Cancellation of the geometric phase in integral cross sections

Even and odd paths

Consider the exchange reaction H + H₂ → H₂ + H under the following premises. The nuclei are treated as distinguishable, and one product arrangement is selected. The two lowest electronic states meet in a conical intersection along the seam of equilateral geometries, and the nuclei move on the lower sheet without reaching the seam. Reactant and product molecules have definite vibrational states and zero rotational angular momentum, so one scattering-matrix element S(J) belongs to each total angular momentum J.

In scaled polar coordinates ρ, α about the seam, the traceless part of the linearised electronic Hamiltonian has the rows ρ(cos α, sin α) and ρ(sin α, −cos α). Its lower eigenvector (−sin(α/2), cos(α/2)) changes sign when α advances by 2π. In the sum over nuclear paths, a path that makes n more turns around the seam than a fixed reference path therefore acquires the factor (−1)ⁿ. Let S_e and S_o collect the paths of even and odd n, evaluated without this factor. The elements without (N) and with (G) the geometric phase are

S_N = S_e + S_o,  S_G = S_e − S_o.  (1)

With incident wave number k and scattering angle θ, the reactive amplitude and the state-to-state integral cross section are

f(θ) = (2ik)⁻¹ Σ (2J+1) S(J) P_J(cos θ),
σ = 2π ∫ |f|² sin θ dθ = (π/k²) Σ (2J+1) |S(J)|²,  (2)

by the orthogonality of the Legendre polynomials P_J. Sums run over J ≥ 0. The moduli of S_e and S_o are taken to be nonzero and to fall at least exponentially at large J. Since |S_e + S_o|² − |S_e − S_o|² = 4 Re(S_e* S_o),

Δσ = σ_N − σ_G = (4π/k²) Re C,  C = Σ (2J+1) S_e* S_o.  (3)

To set the scale of C, define for x = e, o

Q_x = Σ (2J+1)|S_x|²,  w_J = (2J+1)|S_e||S_o|,  W = Σ w_J.

The average of σ_N and σ_G is σ_av = (π/k²)(Q_e + Q_o). The Cauchy–Schwarz inequality gives W ≤ √(Q_e Q_o), and √(Q_e Q_o) ≤ (Q_e + Q_o)/2, so

|Δσ|/σ_av ≤ 2|C|/√(Q_e Q_o) ≤ 2|C|/W.  (4)

The phases are continued from one J to the next so that the slopes

Θ_x(J) = arg S_x(J+1) − arg S_x(J)

lie in (−π, π]. With λ = J + 1/2, the asymptotic form for λ sin θ ≫ 1 is

P_J(cos θ) ≈ (2πλ sin θ)^(−1/2) [e^(−iλθ + iπ/4) + e^(iλθ − iπ/4)].  (5)

The first wave is called nearside and the second farside. Neighbouring terms of f are in phase in the first wave when Θ = θ, and in the second when Θ = −θ. A positive slope thus means nearside scattering. We suppose that the even paths scatter nearside and the odd paths farside, each with a margin β from the forward and backward directions:

β ≤ Θ_e(J) ≤ π − β,  −π + β ≤ Θ_o(J) ≤ −β,  0 < β ≤ π/2.  (6)

First derivation: summation by parts in J

Put φ_J = arg S_e − arg S_o, so that C = Σ w_J e^(−iφ_J). From one term to the next, φ_J advances by

D_J = φ_(J+1) − φ_J = Θ_e(J) − Θ_o(J).

Because J is an integer, the sum has a stationary point wherever D_J is a multiple of 2π, zero included. Condition (6) excludes all such points, for it gives 2β ≤ D_J ≤ 2π − 2β. We may therefore define

h_J = 1/(1 − e^(−iD_J)) = 1/2 − (i/2) cot(D_J/2)  (7)

and write each phase factor as a difference:

e^(−iφ_J) = h_J [e^(−iφ_J) − e^(−iφ_(J+1))].

Insert this in C and collect the coefficient of each phase factor. The boundary term at infinity vanishes, leaving

C = w_0 h_0 e^(−iφ_0) + Σ_(J≥1) (w_J h_J − w_(J−1) h_(J−1)) e^(−iφ_J).  (8)

Apart from the first term, the weights have been replaced by their changes. Split each change as

w_J h_J − w_(J−1) h_(J−1) = (w_J − w_(J−1)) h_J + w_(J−1) (h_J − h_(J−1)).

Now assume that w_J has a single maximum w_max and that D_J is monotonic. The rise and fall of the weights give

w_0 + Σ_(J≥1) |w_J − w_(J−1)| = 2w_max.

From (7), |h_J| = 1/[2 sin(D_J/2)] ≤ 1/(2 sin β). The function cot(D_J/2) moves monotonically within the interval from −cot β to cot β, so Σ_(J≥1) |h_J − h_(J−1)| ≤ cot β. The triangle inequality applied to (8) then yields

|C| ≤ w_max (1/sin β + cot β) = w_max cot(β/2).

With L = W/w_max as the effective number of partial waves,

|C|/W ≤ cot(β/2)/L.  (9)

At fixed margin, the whole sum is bounded by a fixed multiple of its largest term. By (4), the relative change of the cross section falls at least as fast as 1/L.

Second derivation: overlap of angular distributions

Introduce a signed angle χ between −π and π, and the amplitudes

g_x(χ) = (2πQ_x)^(−1/2) Σ √(2J+1) S_x(J) e^(−iλχ).  (10)

Inserting (5) in (2) gives, in the same asymptotic form,

f_x(θ) ≈ (ik)⁻¹ √(Q_x/(2 sin θ)) [e^(iπ/4) g_x(θ) + e^(−iπ/4) g_x(−θ)].

Thus g_x is the nearside amplitude for χ > 0 and the farside amplitude for χ < 0. The functions e^(−iλχ) are orthogonal on the interval, and Parseval's theorem gives, without use of (5),

∫ |g_x|² dχ = 1,  ∫ g_e* g_o dχ = C/√(Q_e Q_o).  (11)

The phase correction is therefore an overlap at equal signed angle. Two lobes at χ = +θ and χ = −θ reach the same scattering angle and interfere there, yet they occupy different parts of the integral (11).

To locate the lobes, take the mean of z = e^(iχ) over each distribution. The integration pairs each J with J + 1:

m_x = ∫ z |g_x|² dχ = Σ a_J a_(J+1) e^(iΘ_x(J)),  (12)

where a_J = √((2J+1)/Q_x) |S_x(J)| for the class in question. Write m_x = R_x e^(iψ_x) with R_x ≥ 0. The width η_x of the lobe is defined by

η_x² = ∫ |z − m_x|² |g_x|² dχ = 1 − R_x².

The weights in (12) are positive and each sector in (6) is convex, so ψ_x lies in the same sector as the slopes Θ_x. Hence

|m_e − m_o| ≥ Im(m_e − m_o) ≥ (R_e + R_o) sin β.

Next multiply the identity m_e − m_o = (z − m_o) − (z − m_e) by g_e* g_o and integrate:

(m_e − m_o) ∫ g_e* g_o dχ = ∫ g_e* (z − m_o) g_o dχ − ∫ (z − m_e) g_e* g_o dχ.

By the Cauchy–Schwarz inequality, the two integrals on the right have moduli of at most η_o and η_e. Therefore

|C|/√(Q_e Q_o) ≤ (η_e + η_o)/|m_e − m_o| ≤ (η_e + η_o)/[(R_e + R_o) sin β].  (13)

It remains to express the widths through the partial waves. We have 1 − R_x ≤ η_x² ≤ 2(1 − R_x). Using Σ a_J² = 1 and R_x = Σ a_J a_(J+1) cos(Θ_x(J) − ψ_x), we find

2(1 − R_x) = a_0² + Σ (a_(J+1) − a_J)² + 4 Σ a_J a_(J+1) sin²[(Θ_x(J) − ψ_x)/2].  (14)

The first two terms are small when the moduli are spread smoothly over many J. The last is small when the slopes stay close to their mean direction. Under these conditions the lobes are narrow, and (13) with (4) makes |Δσ|/σ_av small provided that η_e + η_o ≪ sin β.

A model at 2.3 eV

Measure the total energy of 2.3 eV from the bottom of the reactant valley, and assume a reactant internal energy of 0.3 eV. The difference is the collision energy E_c. With m_H = 1.008 amu and reduced mass μ = 2m_H/3, the wave number is k = √(2μE_c)/ħ = 25.4 Å⁻¹. Take the model elements

S_x(J) = A_x exp(−λ²/(2s²)) e^(iΘ_x λ),  s = kd,

with constant slopes and the assumed values A_e = 0.2, A_o = 0.1 and reaction range d = 0.5 Å. All the following numbers belong to this model. It has s = 12.7, L = 14.8 and σ_av = 0.0393 Å². The two moduli are proportional, so W = √(Q_e Q_o), and (9) and (13) bound the same ratio. Three assumed pairs of slopes, in radians, give:

(a) Θ_e = 1.2, Θ_o = −1.2:  |C|/W = 0.00131,  Δσ = −8.23 × 10⁻⁵ Å².
(b) Θ_e = Θ_o = 1.2:  |C|/W = 1,  Δσ = 0.0629 Å².
(c) Θ_e = 3.1, Θ_o = −3.1:  |C|/W = 0.888,  Δσ = −0.0337 Å².

In case (a) the bounds (9) and (13) are 0.0986 and 0.133. The individual partial waves are strongly affected: the absolute values of their contributions to Δσ add up to 0.0399 Å², more than a hundred times |Δσ|. The differential cross section is affected too. From (2), |f_N|²/|f_G|² is 0.13 at θ = 1.15 rad and 7.7 at θ = 1.25 rad.

The remainder in case (a) follows from three summations by parts. For constant D = Θ_e − Θ_o, with w_J = 0 for J < 0,

(1 − e^(−iD))³ C = Σ (w_J − 3w_(J−1) + 3w_(J−2) − w_(J−3)) e^(−iDλ).

As s → ∞, the first three brackets tend to A_e A_o times 1, 0 and −1. The others are of order 1/s² over a range of order s, so their sum tends to zero. Hence

C → A_e A_o e^(−iD/2) (1 − e^(−2iD))/(1 − e^(−iD))³ = −A_e A_o cos(D/2)/[2 sin²(D/2)],

while W grows as A_e A_o s². This limit gives Δσ = −8.15 × 10⁻⁵ Å² for case (a).

In case (b) every term of C has the same phase. In case (c) the slopes have opposite signs, but D is close to 2π and both lobes straddle the backward direction. Both bounds then exceed 1, and most of the sum survives. Opposite signs alone thus do not ensure cancellation.

How far from the forward and backward directions must opposite slopes lie for the sum to cancel? The plot shows |C|/W for Θ_e = −Θ_o = Θ at s = 12.7, together with the large-s limit of |C| divided by the same W and the bounds (9) and (13) for β = min(Θ, π − Θ). Most of the sum survives only within a margin of order 1/s from Θ = 0 or π; farther in, the ratio lies well below both bounds and follows the large-s limit, which vanishes at Θ = π/2.

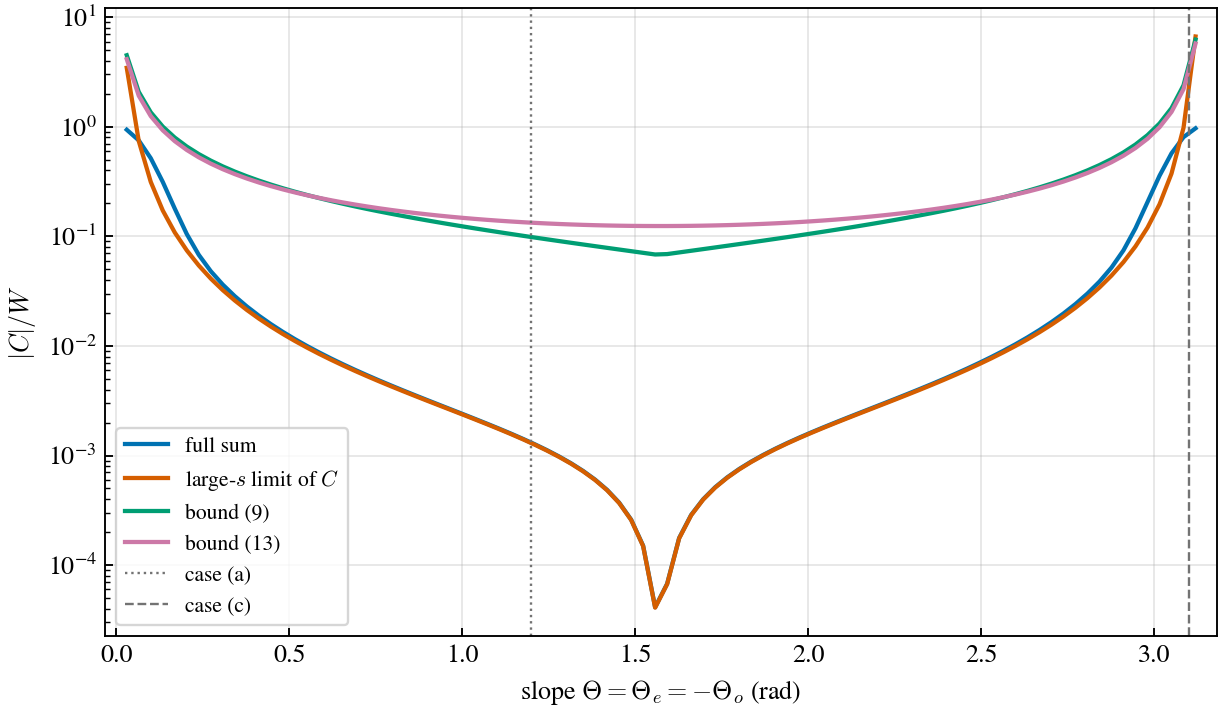

What each route assumes

Both routes start from (1) to (4), and so assume motion on one sheet, distinguishable nuclei, non-rotating reactant and product molecules, and moduli that decay at large J.

The first route assumes a single maximum of w_J and a monotonic D_J, and its bound is small when L ≫ cot(β/2). The slopes enter through their difference, so each may sweep across its whole sector. The bound (9) also holds for slopes of equal sign, provided that their difference, taken modulo 2π, is monotonic and stays between 2β and 2π − 2β.

The second route requires neither a single maximum nor monotonic slopes. The first inequality in (13) holds whenever m_e ≠ m_o, and condition (6) serves to keep these two means apart. The asymptotic form (5) identifies the two sides but does not enter the bound. This route needs lobes that are narrow compared with their separation. By (14), η_x² ≥ 1 − R_x ≥ 2 Σ a_J a_(J+1) sin²[(Θ_x(J) − ψ_x)/2], so the weighted spread of the slopes sets a lower limit on the widths. The bound (9), under its own premises and at fixed β, falls as 1/L whatever this spread.